# Raised valence band edge and metal character of a Cu(I) oxide

**Result.** A metal d level lies at $E_p+\delta$ and an O 2p level at $E_p$. The sign of $\delta$ is free, and the two levels are coupled by a real matrix element $V\neq 0$. With

$$S=2\sqrt{\frac{\delta^2}{4}+V^2}>0,$$

the antibonding level, which forms the valence edge, has the energy and metal weight

$$E_v=E_p+\frac{\delta}{2}+\sqrt{\frac{\delta^2}{4}+V^2}=E_p+\frac{\delta+S}{2},\qquad w_d=\frac12\left(1+\frac{\delta}{S}\right).$$

**Conventions.** Electron energies increase upwards. The basis orbitals are real and orthonormal. The metal weight $w_d$ is the squared amplitude of the normalised valence-edge state on the d orbital, and the oxygen weight is $1-w_d$.

## From an O–Cu–O unit to two levels

The page models the Cu–O part of the valence edge of delafossite CuAlO$_2$ by one linear O–Cu–O unit along $z$. The formal charges Cu$^+$, Al$^{3+}$ and O$^{2-}$ correspond to filled Cu 3d and O 2p shells. The model keeps three orbitals, each holding two electrons:

- $|d\rangle$, the Cu $3d_{z^2}$ orbital, at energy $E_p+\delta$
- $|p_R\rangle$ and $|p_L\rangle$, the $2p_z$ orbitals of the right and left oxygen, both at energy $E_p$ and both with their positive lobe towards $+z$

The d orbital is even under inversion through Cu, while inversion turns $|p_R\rangle$ into $-|p_L\rangle$. The two couplings therefore have opposite signs:

$$\langle d|H|p_R\rangle=t,\qquad \langle d|H|p_L\rangle=-t .$$

Direct coupling between the two oxygens, coupling between units, and all other orbitals are left out of the model. Now form the combinations

$$|p\rangle=\frac{|p_R\rangle-|p_L\rangle}{\sqrt2},\qquad |n\rangle=\frac{|p_R\rangle+|p_L\rangle}{\sqrt2}.$$

Their couplings to the d orbital are

$$\langle d|H|p\rangle=\frac{t-(-t)}{\sqrt2}=\sqrt2\,t,\qquad \langle d|H|n\rangle=\frac{t+(-t)}{\sqrt2}=0 .$$

Since both oxygens have the same energy, $\langle p|H|n\rangle=(E_p-E_p)/2=0$. The state $|n\rangle$ is thus a nonbonding level at $E_p$. The other two states form the two-level problem

$$H=\begin{pmatrix}E_p+\delta & V\\ V& E_p\end{pmatrix},\qquad V=\sqrt2\,t,$$

in the order $|d\rangle,|p\rangle$. Both derivations start from this matrix.

## Derivation 1: maximum of the energy over a mixing angle

This route uses the Rayleigh–Ritz principle: the largest eigenvalue of a finite Hermitian matrix is the maximum of $\langle\psi|H|\psi\rangle$ over normalised states, and a state that reaches the maximum is an eigenstate.

**Step 1: trial state.** Because $H$ is real and symmetric, an eigenvector for its largest eigenvalue can be chosen real. It suffices to consider

$$|\theta\rangle=\cos\theta\,|d\rangle+\sin\theta\,|p\rangle .$$

This state is normalised for every $\theta$, and its metal weight is $\cos^2\theta$.

**Step 2: energy.** The expectation value is

$$E(\theta)=(E_p+\delta)\cos^2\theta+E_p\sin^2\theta+2\sin\theta\cos\theta\,V .$$

With $\cos^2\theta=(1+\cos2\theta)/2$ and $2\sin\theta\cos\theta=\sin2\theta$ this becomes

$$E(\theta)=E_p+\frac{\delta}{2}+\frac{\delta}{2}\cos2\theta+V\sin2\theta .$$

**Step 3: one cosine.** Define an angle $\alpha$ by

$$\cos\alpha=\frac{\delta}{S},\qquad \sin\alpha=\frac{V}{S/2}.$$

Such an angle exists, because the squares of the two right-hand sides add up to $4(\delta^2/4+V^2)/S^2=1$. Substituting $\delta=S\cos\alpha$ and $V=(S/2)\sin\alpha$ into the last two terms gives

$$E(\theta)=E_p+\frac{\delta}{2}+\frac{S}{2}\cos(2\theta-\alpha).$$

**Step 4: maximum.** The cosine reaches 1 at $2\theta=\alpha$. Hence

$$E_v=E_p+\frac{\delta}{2}+\frac{S}{2}=E_p+\frac{\delta}{2}+\sqrt{\frac{\delta^2}{4}+V^2}.$$

**Step 5: metal weight.** At the maximum,

$$w_d=\cos^2\frac{\alpha}{2}=\frac{1+\cos\alpha}{2}=\frac12\left(1+\frac{\delta}{S}\right).$$

**Step 6: antibonding character.** At the maximum, the coupling term in the energy is $V\sin\alpha=V^2/(S/2)>0$. The coupling thus contributes a positive energy to this state for either sign of $V$, which is the meaning of "antibonding" here.

## Derivation 2: pole and residue of the metal Green function

This route eliminates the oxygen orbital and reads both results from one function of energy. It needs neither a trial state nor a mixing angle.

**Step 1: definition.** Let $G(z)=(z-H)^{-1}$, where $z$ is a complex energy away from the eigenvalues. Let $|m\rangle$ be the orthonormal eigenstates of $H$, with energies $E_m$. Inserting their completeness relation gives

$$G_{dd}(z)=\langle d|G(z)|d\rangle=\sum_m\frac{|\langle d|m\rangle|^2}{z-E_m}.$$

For distinct eigenvalues, each pole of $G_{dd}$ is therefore an eigenvalue, and its residue is the metal weight of that eigenstate.

**Step 2: equations for one column.** The d column of $(z-H)G=1$ reads

$$(z-E_p-\delta)\,G_{dd}-V\,G_{pd}=1,$$

$$-V\,G_{dd}+(z-E_p)\,G_{pd}=0 .$$

**Step 3: elimination.** For $z\neq E_p$ the second equation gives $G_{pd}=V G_{dd}/(z-E_p)$. Inserted into the first, it yields

$$G_{dd}(z)=\frac{1}{z-E_p-\delta-\dfrac{V^2}{z-E_p}} .$$

With $x=z-E_p$, multiplying numerator and denominator by $x$ gives

$$G_{dd}=\frac{x}{x^2-\delta x-V^2}.$$

**Step 4: poles.** The denominator vanishes at

$$x_\pm=\frac{\delta\pm S}{2}.$$

Their product is $x_+x_-=-V^2\neq0$, so the numerator does not vanish at either root and both are poles. Their separation is $x_+-x_-=S>0$, so the poles are simple and $x_+$ is the upper one. Hence

$$E_v=E_p+x_+=E_p+\frac{\delta}{2}+\sqrt{\frac{\delta^2}{4}+V^2}.$$

**Step 5: residue.** Factorising the denominator as $(x-x_+)(x-x_-)$ gives the residue at the upper pole:

$$w_d=\frac{x_+}{x_+-x_-}=\frac{(\delta+S)/2}{S}=\frac12\left(1+\frac{\delta}{S}\right).$$

This is the same energy and the same weight as in Derivation 1.

## What each route assumes

Both routes share these premises:

- The electrons are described by a one-electron Hamiltonian with fixed $E_p$, $\delta$ and $V$.
- The basis is orthonormal, so no overlap matrix appears.
- The coupling $V$ is real and nonzero.
- The unit has the three orbitals listed above, all filled, so its highest level is the valence edge of the model.

| | Derivation 1 | Derivation 2 |
|---|---|---|
| Theorem used | Rayleigh–Ritz maximum principle | Completeness of the eigenstates |
| Condition on the level | It is the highest level of the two-level space | It gives a simple pole of $G_{dd}$ |
| Where orthonormality enters | Normalisation, $\cos^2\theta+\sin^2\theta=1$ | The unit matrix in $(z-H)G=1$ |
| Where $V\neq0$ enters | $S>0$, so that $\alpha$ is defined for every $\delta$ | $x_+x_-\neq0$, so that both roots are poles |
| Source of the weight | Squared amplitude at the maximum | Residue at the upper pole |

## Consequences for the valence edge

**The edge lies above both starting levels.** The distances to the oxygen and metal levels are

$$E_v-E_p=\frac{S+\delta}{2},\qquad E_v-(E_p+\delta)=\frac{S-\delta}{2}.$$

Both are positive because $S>|\delta|$. The first inequality also places the edge above the nonbonding level $|n\rangle$. The distance to the higher of the two starting levels is the smaller of the two expressions:

$$\frac{S-|\delta|}{2}=\frac{V^2}{(S+|\delta|)/2}.$$

At fixed $V$ it falls as $|\delta|$ grows, and its maximum is $|V|$ at $\delta=0$.

**The sign of $\delta$ decides the majority character.** The weight $w_d$ exceeds $1/2$ for $\delta>0$, equals $1/2$ for $\delta=0$, and is below $1/2$ for $\delta<0$. A d level below O 2p therefore still raises the edge above $E_p$, but the edge state is then mainly oxygen.

**The metal weight is also a slope.** At fixed $E_p$ and $V$,

$$\frac{\partial E_v}{\partial\delta}=\frac12+\frac{\delta}{2S}=w_d .$$

A small shift of the d level moves the valence edge by the fraction $w_d$ of that shift, to first order.

**A hole is shared between Cu and O.** If one electron is removed from the edge state with the orbitals held fixed, a fraction $w_d$ of the hole sits on Cu. Each oxygen of the unit carries $(1-w_d)/2$, because $|p\rangle$ has equal weight on both.

## Numbers for the model

Take an assumed coupling $t=$ 0.9 eV to each oxygen, which gives $V=\sqrt2\,t=$ 1.27 eV. The level offset is given an assumed magnitude of 1.5 eV with either sign, and $\delta=0$ is added for comparison. These are results of the model, not measured properties of CuAlO$_2$.

| $\delta$ (eV) | $E_v-E_p$ (eV) | Edge above the higher starting level (eV) | $w_d$ on Cu | Weight on each O |
|---|---|---|---|---|
| 1.5 | 2.23 | 0.727 | 0.754 | 0.123 |
| 0 | 1.27 | 1.27 | 0.500 | 0.250 |
| -1.5 | 0.727 | 0.727 | 0.246 | 0.377 |

Reversing the sign of $\delta$ leaves $S$ unchanged. The first and last rows therefore have the same distance to the higher starting level, and their metal weights add up to 1.

How does the valence edge move as the d level rises from below O 2p to above it? The plot shows $E_v-E_p$ against $\delta$ at fixed $t=$ 0.9 eV, together with the two starting levels. The edge stays above both: it approaches the O 2p level towards negative $\delta$ and the d level towards positive $\delta$, and its distance to the higher of the two is largest at $\delta=0$, where it is 1.27 eV.

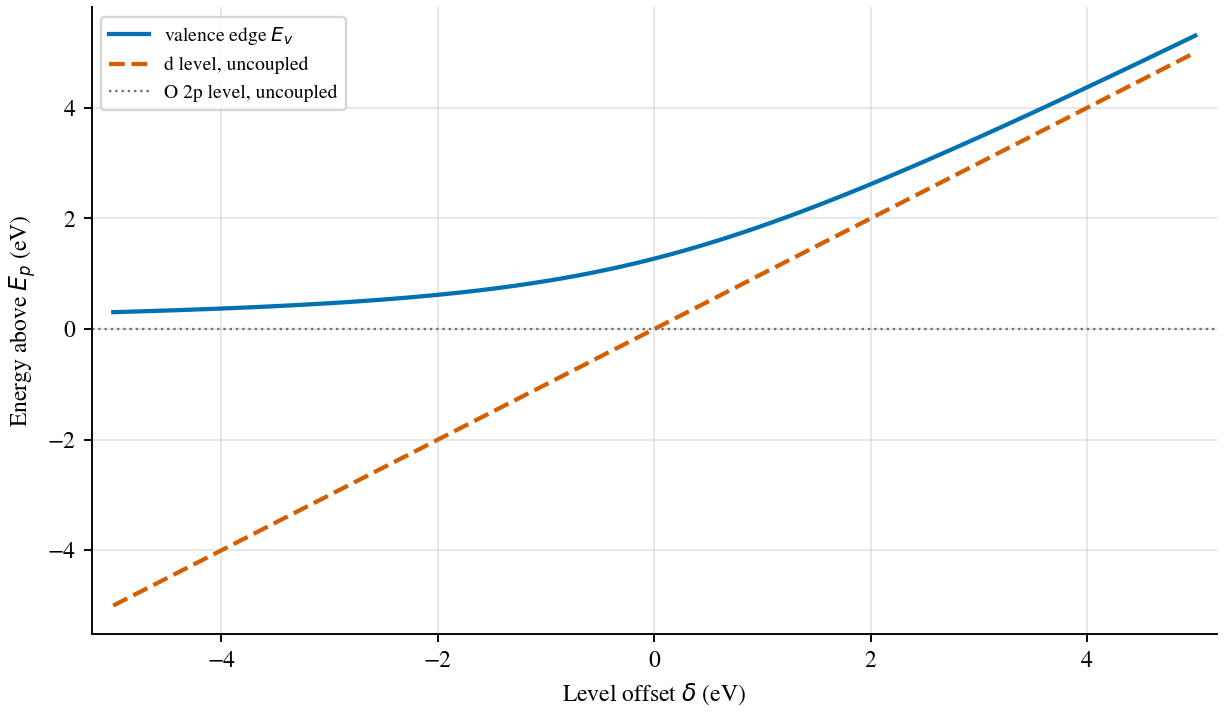

## Reading the parameters back

Suppose the rise $r=E_v-E_p>0$ and the weight $w_d$ are known for a two-level model, and $\delta$ and $|V|$ are wanted. The pole condition $r^2-\delta r-V^2=0$ gives $\delta=r-V^2/r$.

A second relation follows from the residue. It equals the inverse of the derivative of $x-\delta-V^2/x$ at $x=r$:

$$w_d=\frac{1}{1+V^2/r^2}=\frac{r^2}{r^2+V^2}.$$

Solving for the coupling and inserting it into the pole condition gives

$$|V|=r\sqrt{\frac{1-w_d}{w_d}},\qquad \delta=r\,\frac{2w_d-1}{w_d}.$$

An edge energy measured from $E_p$ and a metal weight together thus fix both parameters of the model, up to the sign of $V$. That sign has no effect on $E_v$ or $w_d$, since both depend on $V^2$.